# The parity-violating shift of a fundamental: limits and scaling

**At the Hamiltonian.** Take one vibrational mode of a non-rotating chiral molecule, with $[q,p]=i$ and

$$H_\pm=\frac{\omega}{2}p^2+V\pm E_{\rm PV},$$

$$V=\frac{\omega}{2}q^2+\frac{\phi_3}{6}q^3+\frac{\phi_4}{24}q^4,\qquad E_{\rm PV}=V_0+V_1q+\frac{V_2}{2}q^2 .$$

All coefficients are energies, including the harmonic quantum $\omega$. The signs label the enantiomers: with $q$ measuring mirror-image displacements, reflection preserves $V$ and reverses the parity-odd $E_{\rm PV}$. Put $\lambda=\phi_3/\omega$, $\mu=\phi_4/\omega$ and $n=v+\tfrac12$. The quartic term confines the motion, with a single minimum for $\mu>3\lambda^2/8$; for $\mu=0$ the series in $\lambda$ are formal.

**At "difference".** Let $\Delta$ mean the value at $v=1$ minus that at $v=0$, and let $D$ be the fundamental transition energy of $H_+$ minus that of $H_-$. For $|V_1|,|V_2|\ll\omega$ and without tunnelling between enantiomers, first-order perturbation theory gives

$$D=2V_1\,\Delta\langle q\rangle+V_2\,\Delta\langle q^2\rangle .$$

Reversing $E_{\rm PV}$ reverses $D$, so second-order terms cancel and the next correction is cubic in $E_{\rm PV}$.

**At the minus sign.** The mean force vanishes in a stationary state of the unperturbed oscillator:

$$\langle q\rangle=-\frac{\lambda}{2}\langle q^2\rangle-\frac{\mu}{6}\langle q^3\rangle .\tag{1}$$

To lowest order $\langle q^2\rangle=n$, so $\langle q\rangle=-\lambda n/2$ and

$$\langle E_{\rm PV}\rangle_v=V_0+\left(v+\tfrac12\right)\left[\frac{V_2}{2}-\frac{V_1\phi_3}{2\omega}\right].$$

The two fundamentals move oppositely by the square bracket and therefore differ by

$$D_0=V_2-\frac{V_1\phi_3}{\omega}.$$

**At "dimensionless".** Let $x=\ell q$ be the displacement, $m$ its mass, and $f_j$, $W_j$ the mass-independent $j$th derivatives of $V$ and $E_{\rm PV}$ with respect to $x$ at the minimum. Then $\ell=(\hbar^2/mf_2)^{1/4}=\hbar/\sqrt{m\omega}$, $\omega=f_2\ell^2$, $\phi_j=f_j\ell^j$ and $V_j=W_j\ell^j$, so

$$\frac{D_0}{\omega}=\frac{W_2}{f_2}-\frac{W_1f_3}{f_2^2}.$$

Both terms of $D_0$ scale as $m^{-1/2}$, and the fractional splitting is independent of mass. Since $\lambda\propto m^{-1/4}$ and $\mu\propto m^{-1/2}$, large mass means weak anharmonicity, with $\mu$ counting as $\lambda^2$.

**At "lowest order".** Replace $q^2$ in $V$ by $kq^2$. Rescaling $q$ by $k^{-1/4}$ and working to first order in $\mu$ and second in $\lambda$ gives the levels

$$\frac{E_v}{\omega}=n\sqrt k+\frac{\mu}{16k}\left(n^2+\frac14\right)-\frac{\lambda^2}{k^2}\left(\frac{5n^2}{48}+\frac{7}{576}\right).$$

The expansion thus requires $n\lambda^2\ll1$ and $n\mu\ll1$. By the Hellmann–Feynman theorem, $\langle q^2\rangle=2\,\partial_kE_v/\omega$ and $\langle q^3\rangle=6\,\partial_\lambda E_v/\omega$ at $k=1$. With $\Delta n^2=2$,

$$\Delta\langle q^2\rangle=1+\frac{5\lambda^2}{6}-\frac{\mu}{4},\qquad \Delta\langle q^3\rangle=-\frac{5\lambda}{2}.$$

Equation (1) then yields the corrected splitting

$$D_1=V_2\left(1+\frac{5\lambda^2}{6}-\frac{\mu}{4}\right)-\lambda V_1\left(1+\frac{5\lambda^2}{6}-\frac{13\mu}{12}\right).$$

The relative correction to each term falls as $m^{-1/2}$.

**At the two competing terms.** Define $r=\lambda V_1/V_2=W_1f_3/(W_2f_2)$. For $|r|\ll1$ the curvature dominates, $D_0=V_2(1-r)$; for $|r|\gg1$ the slope dominates, $D_0=-\lambda V_1(1-1/r)$. The crossover is $|r|=1$. As $r$ contains no mass, the cubic term keeps its relative weight even as $m\to\infty$.

$D_0$ vanishes at $r=1$, and $D_1$ at $r=1+5\mu/6$ to first order in $\mu$. For $\mu=0$, equation (1) gives $D=(V_2-\lambda V_1)\,\Delta\langle q^2\rangle$, so the zero stays at $r=1$ in every order of $\lambda$.

**At strong anharmonicity.** For $\mu=0$ the potential has a barrier of height $2\omega/(3\lambda^2)$ at $q=-2/\lambda$. The harmonic level $n\omega$ reaches it at $n=2/(3\lambda^2)$, which for $v=1$ means $|\lambda|=2/3$.

For large $\mu$ take $\lambda=0$, so that $V_1$ drops out of first order by symmetry. Substituting $q=\mu^{-1/6}y$ turns the fundamentals into $\omega\mu^{1/3}G(\kappa)$, where $G$ is the lowest gap of $p_y^2/2+y^4/24+\kappa y^2/2$ and $\kappa=\mu^{-2/3}(1\pm V_2/\omega)$. Hence

$$D=2V_2\,\mu^{-1/3}G'(\mu^{-2/3})=V_2\,\mu^{-1/3}\left(c_0+c_1\mu^{-2/3}+\dots\right).$$

Numerical diagonalisation gives $c_0=2G'(0)$ = 1.24 and $c_1=2G''(0)$ = −0.55. The leading term meets the harmonic value $V_2$ at the crossover $\mu=c_0^3$ = 1.9.

A smooth, broad fall connects the two limits when the diagonalised $D/V_2$ is plotted against $\mu$ at $\lambda=0$. The splitting starts near the harmonic value 1, is already well below it at the crossover, and approaches $c_0\mu^{-1/3}$ from below at large $\mu$. Both limiting forms therefore overestimate it.

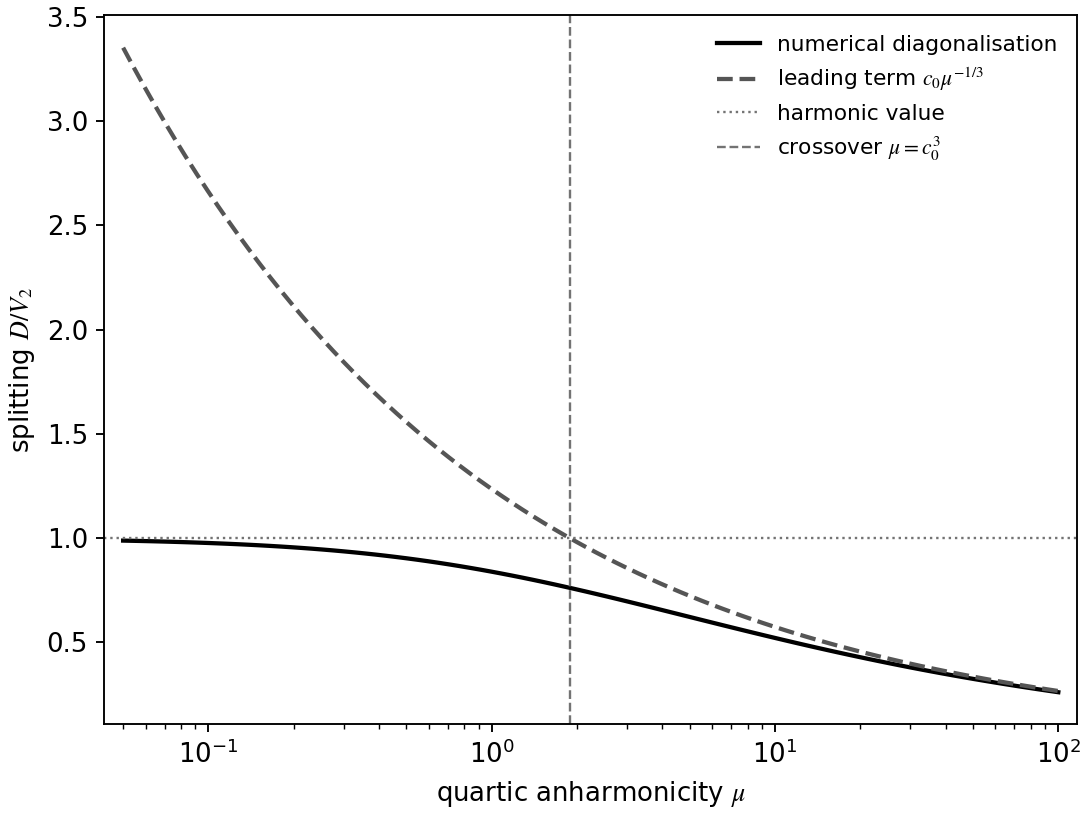

**At "enantiomer".** Let a real tunnelling element $t_v$ couple the two handed states of level $v$. Treat each pair as an isolated doublet and take $e_v=\langle E_{\rm PV}\rangle_v>0$. Its levels lie at $\pm\sqrt{e_v^2+t_v^2}$ about their mean, so the upper-to-upper and lower-to-lower lines differ by

$$2\Delta\sqrt{e^2+t^2}\simeq\begin{cases}D+\Delta(t^2/e), & |t_v|\ll e_v,\\ 2\Delta|t|+\Delta(e^2/|t|), & |t_v|\gg e_v.\end{cases}$$

Parity violation enters linearly in the first regime and quadratically in the second. The crossover $|t_v|=e_v$ involves $V_0$, which is absent from $D$.

**At the C–F stretch.** A model of this mode of CHFClBr takes the following assumed parameters: $\omega/hc$ = 1077 cm⁻¹, $\phi_3/hc$ = −250 cm⁻¹, $\phi_4/hc$ = 50 cm⁻¹, $V_0/h$ = 0.02 Hz, $V_1/h$ = 0.01 Hz and $V_2/h$ = −0.001 Hz. For $m$ it takes the reduced mass of 12 amu and 19 amu. The results belong to this model.

| Quantity | Value |
|---|---|
| Length $\ell$ | 0.0652 Å |
| $\lambda$ | −0.232 |
| $\mu$ | 0.0464 |
| $r$ | 2.32 |
| $D_0/h$ | 0.001321 Hz |
| $D_1/h$ | 0.001275 Hz |
| $D/h$, diagonalised in 30 oscillator states | 0.001274 Hz |
| $D_0/\omega$ | 4.09 × 10⁻¹⁷ |
| Tunnelling crossover $e_0/h$, lowest order | 0.0203 Hz |

The model has a single minimum and lies below both anharmonic crossovers. Its slope term outweighs its curvature term and opposes it, so setting $\phi_3=0$ would reverse the sign of the splitting.